# From one fibre to a whole filter: the exponential penetration law

**Geometry.** Flat, uniform mat of thickness $L$. Depth $x$ runs from the upstream face, $x=0$, to the downstream face, $x=L$. Fibres are circular cylinders lying across the flow; their volumes do not overlap. Solidity $\alpha$ = fibre volume / mat volume, with $0<\alpha<1$. Fibre diameter $d_f$.

**Flow.** Steady, with uniform gas density. Face velocity $U_0$ = volume flow / mat area.

**Particles.** One size, unless a problem says otherwise. $n(x)$ = particles per volume of gas, averaged over the flow crossing the plane at depth $x$. Four premises:

- The gas carries the particles through the mat, so their flux per mat area is $nU_0$.
- Each fibre at depth $x$ is approached by gas of concentration $n(x)$.
- A particle that touches a fibre stays there.
- Collected particles do not alter the fibres or the flow.

**Penetration.** $P=n(L)/n(0)$. Filter efficiency is $1-P$.

## Problem 1. Fibre length in the mat

Find the fibre length $\ell$ per unit volume of mat.

**Solution.** A cylinder of diameter $d_f$ has volume $\pi d_f^2/4$ per unit length. Unit mat volume holds length $\ell$, hence fibre volume $\ell\,\pi d_f^2/4$. By definition this equals $\alpha$:

$$\ell=\frac{4\alpha}{\pi d_f^2}.$$

The directions of the fibres do not enter this count. At fixed $\alpha$, halving $d_f$ gives four times the length.

## Problem 2. Capture by one fibre

(a) Find the mean gas velocity $U$ inside the mat. (b) Define the single-fibre efficiency $E$ with this velocity and write the capture rate per unit fibre length.

**Solution.** (a) A piece of mat with area $A$ has void volume $(1-\alpha)AL$. The volume flow is $U_0A$. The mean residence time is therefore

$$t=\frac{(1-\alpha)AL}{U_0A}=\frac{(1-\alpha)L}{U_0}.$$

The gas advances by $L$ in this time:

$$U=\frac{L}{t}=\frac{U_0}{1-\alpha}.$$

This is the interstitial velocity. It exceeds $U_0$, since the fibres take up part of the space.

(b) Take a strip of gas as wide as the fibre, moving at $U$ with concentration $n$. Per unit fibre length it carries $nUd_f$ particles per unit time. Let $r$ be the number that the fibre captures per unit length and time. Define

$$E=\frac{r}{nUd_f},\qquad\text{so}\qquad r=E\,n\,d_f\,\frac{U_0}{1-\alpha}.$$

The product $Ed_f$ is a width: the fibre removes as many particles as a strip of gas of width $Ed_f$ carries. The definition holds for any capture mechanism, because it counts particles and does not trace their paths.

## Problem 3. Balance on a thin slab

Let $E$ be the same at every depth. Derive $n(x)$ and the penetration of the mat.

**Solution.** Take a slab between $x$ and $x+dx$, with unit area.

- Particles in, per unit time: $U_0\,n(x)$.
- Particles out: $U_0\,n(x+dx)$.
- Fibre length in the slab: $\ell\,dx$.
- Particles captured: $r\,\ell\,dx$.

In the steady state, in minus out equals captured:

$$-U_0\,\frac{dn}{dx}=\ell\,r=\frac{4\alpha}{\pi d_f^2}\;E\,n\,d_f\,\frac{U_0}{1-\alpha}.$$

The face velocity cancels, and one power of $d_f$ cancels:

$$\frac{dn}{dx}=-\kappa n,\qquad \kappa=\frac{4\alpha E}{\pi(1-\alpha)d_f}.$$

Separate and integrate from the upstream face:

$$\ln\frac{n(x)}{n(0)}=-\kappa x,\qquad n(x)=n(0)\,e^{-\kappa x}.$$

At $x=L$:

$$\boxed{P=\exp\!\left[-\frac{4\alpha E L}{\pi(1-\alpha)d_f}\right]}$$

The velocity has left the formula explicitly. It can still act through $E$, so a value of $E$ belongs to one velocity, one particle size and one state of the gas.

**Check by total capture.** Per unit area the whole mat captures

$$\int_0^L \ell\,r\,dx=U_0\,n(0)\int_0^L\kappa e^{-\kappa x}\,dx=U_0\,n(0)\,(1-P),$$

which is inflow minus outflow.

## Problem 4. Layers, and where the particles stay

(a) Cut the mat into $M$ equal layers and recover the law as a limit. (b) Find the share of the captured particles that lies in the upstream half.

**Solution.** (a) Put $\tau=\kappa L$ and take $M>\tau$. Treat the concentration inside each layer as equal to its inlet value. Each layer then removes the fraction $\tau/M$ of what reaches it, and the stack passes

$$P_M=\left(1-\frac{\tau}{M}\right)^{M}\;\longrightarrow\; e^{-\tau}\qquad(M\to\infty).$$

For finite $M$ the estimate is too low. With $u=\tau/M$ and $0<u<1$, $\ln(1-u)<-u$, so $P_M<e^{-\tau}$. The cause is the inlet value: it overstates the concentration that the deeper fibres of a layer meet.

Two mats in series with the same gas flow multiply their penetrations:

$$P_{12}=e^{-\kappa_1L_1}\,e^{-\kappa_2L_2}=P_1P_2.$$

(b) The upstream half captures the fraction $1-e^{-\tau/2}=1-\sqrt P$ of the incoming particles. The whole mat captures $1-P=(1-\sqrt P)(1+\sqrt P)$. The ratio is

$$s=\frac{1-\sqrt P}{1-P}=\frac{1}{1+\sqrt P}.$$

As $P\to0$, $s\to1$: the upstream half then holds nearly the whole catch.

## Problem 5. Two velocity conventions

A data sheet defines a single-fibre efficiency $E_0$ with the face velocity, $r=E_0\,n\,U_0\,d_f$. Convert it, and find the error made by putting $E_0$ in place of $E$ in the boxed law.

**Solution.** The capture rate $r$ is the same in both conventions:

$$E_0\,nU_0d_f=E\,n\,\frac{U_0}{1-\alpha}\,d_f\quad\Rightarrow\quad E_0=\frac{E}{1-\alpha}.$$

Substitution of $E=(1-\alpha)E_0$ gives

$$P=\exp\!\left[-\frac{4\alpha E_0L}{\pi d_f}\right].$$

The factor $1-\alpha$ thus appears with $E$ and is absent with $E_0$. Putting $E_0$ into the boxed law counts it twice. The exponent grows by the factor $1/(1-\alpha)$, and the result is

$$P_{\text{wrong}}=P^{1/(1-\alpha)}<P.$$

The mistake makes the filter look better than it is.

## Problem 6. Fibres of several diameters

A mat contains fibres of diameters $d_i$ with single-fibre efficiencies $E_i$, all defined with $U$. The share of the total fibre length with diameter $d_i$ is $g_i$, and $\sum_i g_i=1$. Bring the penetration into the form of the boxed law.

**Solution.** Write $\langle q\rangle=\sum_i g_iq_i$ for a mean weighted by length. The volume count of Problem 1 becomes

$$\ell\,\frac{\pi\langle d^2\rangle}{4}=\alpha,\qquad \ell=\frac{4\alpha}{\pi\langle d^2\rangle}.$$

The mean capture rate per unit fibre length is $nU\langle Ed\rangle$. The slab balance gives

$$\kappa=\frac{\ell\,\langle Ed\rangle}{1-\alpha}=\frac{4\alpha\,\langle Ed\rangle}{\pi(1-\alpha)\langle d^2\rangle}.$$

Define an effective diameter and an effective efficiency:

$$d_e=\frac{\langle d^2\rangle}{\langle d\rangle},\qquad \bar E=\frac{\langle Ed\rangle}{\langle d\rangle}.$$

Then

$$\kappa=\frac{4\alpha\bar E}{\pi(1-\alpha)d_e}.$$

The law keeps its form with $d_f\to d_e$ and $E\to\bar E$. Since $\langle d^2\rangle-\langle d\rangle^2$ is a variance, $d_e\ge\langle d\rangle$. Using the plain mean diameter with $\bar E$ overstates $\kappa$ whenever the diameters differ.

## Problem 7. Particles of several sizes

The incoming aerosol has number shares $w_j$ of sizes with coefficients $\kappa_j$. Does the total number still fall exponentially with thickness?

**Solution.** Each size obeys its own exponential:

$$P(L)=\sum_j w_j e^{-\kappa_jL}.$$

The local slope of the logarithm is

$$K(L)=-\frac{d\ln P}{dL}=\sum_j p_j\kappa_j,\qquad p_j=\frac{w_je^{-\kappa_jL}}{P(L)}.$$

The $p_j$ are the number shares at depth $L$. Differentiate once more, with $dp_j/dL=p_j(K-\kappa_j)$:

$$\frac{dK}{dL}=K^2-\sum_jp_j\kappa_j^2=-\mathrm{Var}_p(\kappa)\le0.$$

If the $\kappa_j$ differ, $K$ falls with depth: the easily caught sizes disappear first and the survivors are harder to catch. Extrapolating a mixed-size test on a thin sheet with its mean slope then predicts too little penetration for a thick one. A test with one particle size avoids this error.

## Problem 8. A HEPA panel in a cleanroom ceiling

A model panel carries a pleated sheet of glass microfibres.

| Quantity | Value |
|---|---|
| Panel face area | 0.72 m² |
| Mean air velocity over the panel face | 0.45 m/s |
| Area of the pleated sheet | 20 m² |
| Sheet thickness $L$ | 0.4 mm |
| Solidity $\alpha$ (assumed) | 0.05 |
| Fibre diameters (assumed) | 400 nm and 800 nm |
| Length share of the thinner fibres (assumed) | 0.7 |
| Upstream concentration, one particle size | 10⁷ per m³ |
| Permitted penetration $P_s$ | 10⁻⁴ |

The air spreads evenly over the pleated sheet and crosses it at right angles. A flat test sheet has the same fibres and solidity and a thickness $L_1$ of 0.15 mm. With the same particles and gas, and at the same sheet velocity as in the panel, an invented reading gives a penetration $P_1$ of 0.025.

Find (a) the velocities, (b) $\bar E$, (c) the panel's penetration, (d) the thickness required for $P_s$, (e) the leak that the panel can tolerate.

**Solution.** (a) The volume flow through the panel equals that through the sheet. Panel velocity times panel area, divided by sheet area, gives $U_0$ = 0.0162 m/s. Division by $1-\alpha$ gives $U$ = 0.0171 m/s. The test must run at this $U_0$, not at the velocity over the panel face.

(b) Problem 6 gives the effective diameter $d_e$ = 585 nm. The test reading gives

$$\kappa=-\frac{\ln P_1}{L_1},$$

which is 24.6 per mm. Solve the expression for $\kappa$ for the efficiency:

$$\bar E=\frac{\pi(1-\alpha)d_e\,\kappa}{4\alpha}.$$

The result is $\bar E$ = 0.215. In the face-velocity convention the same fibres have the value 0.226.

(c) The exponent is $\kappa L$ = 9.84. The penetration is

$$P=\exp\!\left[-\frac{4\alpha\bar EL}{\pi(1-\alpha)d_e}\right],$$

or $P$ = 5.34 × 10⁻⁵. The efficiency is 99.9947 %.

Downstream of the sheet the concentration is 534 per m³. Multiplied by the volume flow of 0.324 m³/s, it gives 173 particles per second entering the room through the panel.

Elimination of $\bar E$ gives

$$P=P_1^{\,L/L_1}.$$

The assumed solidity and fibre diameters have cancelled. They enter the value of $\bar E$ inferred from $\kappa$, while the test reading and the two thicknesses fix $P$.

Three consequences of the earlier problems:

- The exponent exceeds 1. A single-layer estimate with undiminished concentration would therefore remove more particles than enter.
- By Problem 4, the upstream half of the sheet holds the share 0.9927 of the catch.
- By Problem 5, putting the face-velocity efficiency into the boxed law would give 3.18 × 10⁻⁵, below the correct $P$.

(d) Set $e^{-\kappa L_s}=P_s$:

$$L_s=-\frac{\ln P_s}{\kappa}.$$

This is 0.375 mm, less than the thickness of the sheet. The intact panel meets the requirement.

(e) Let a fraction $f$ of the total air pass through a leak that captures nothing. Keep the sheet velocity unchanged, so that the sheet keeps its $P$. After the two streams mix,

$$P_{\text{panel}}=f+(1-f)P.$$

Setting this equal to $P_s$ gives the largest permitted leak:

$$f=\frac{P_s-P}{1-P}.$$

For this panel $f$ = 4.66 × 10⁻⁵. At fixed $f$, a thicker sheet lowers only $P$: as $L\to\infty$, $P_{\text{panel}}\to f$. In this model, a given leak fraction $f$ therefore sets a floor that fibre capture cannot remove.

With a leak the penetration levels off towards $f$, while without one it keeps falling along a straight line on the logarithmic scale. Both curves show $P_{\text{panel}}$ against the sheet thickness $L$ at the fixed sheet velocity of the panel, with $\kappa$ = 24.6 per mm; the leaking panel has $f$ = 4.66 × 10⁻⁵ throughout. Its curve meets the permitted $P_s$ at the panel's own thickness of 0.4 mm.

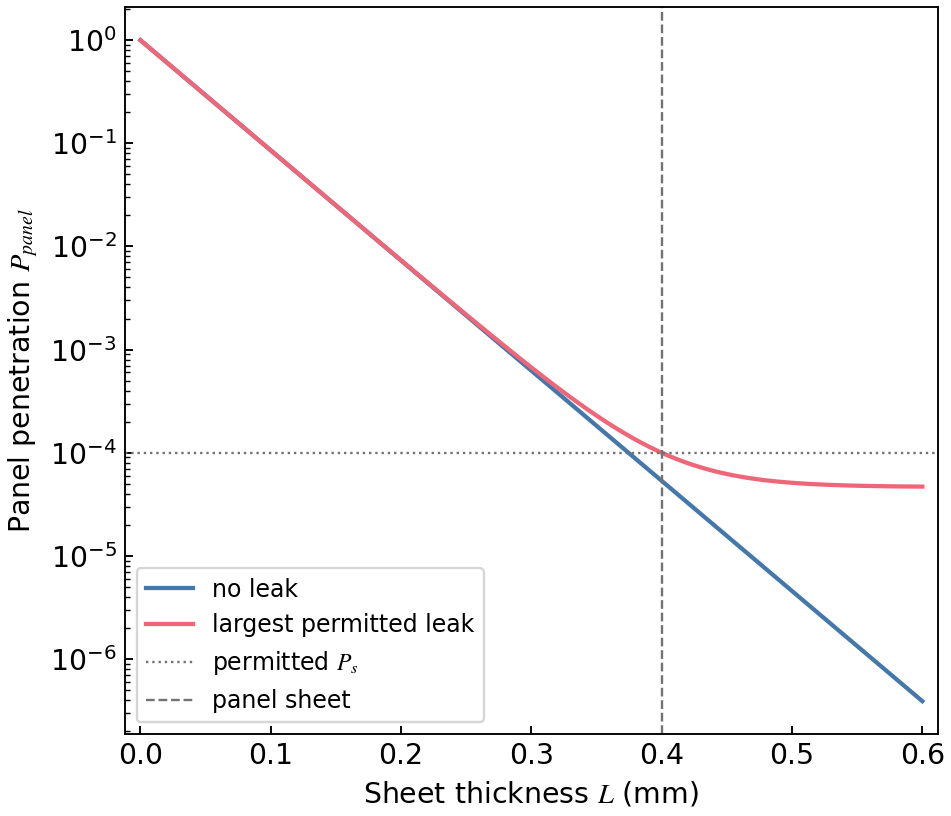

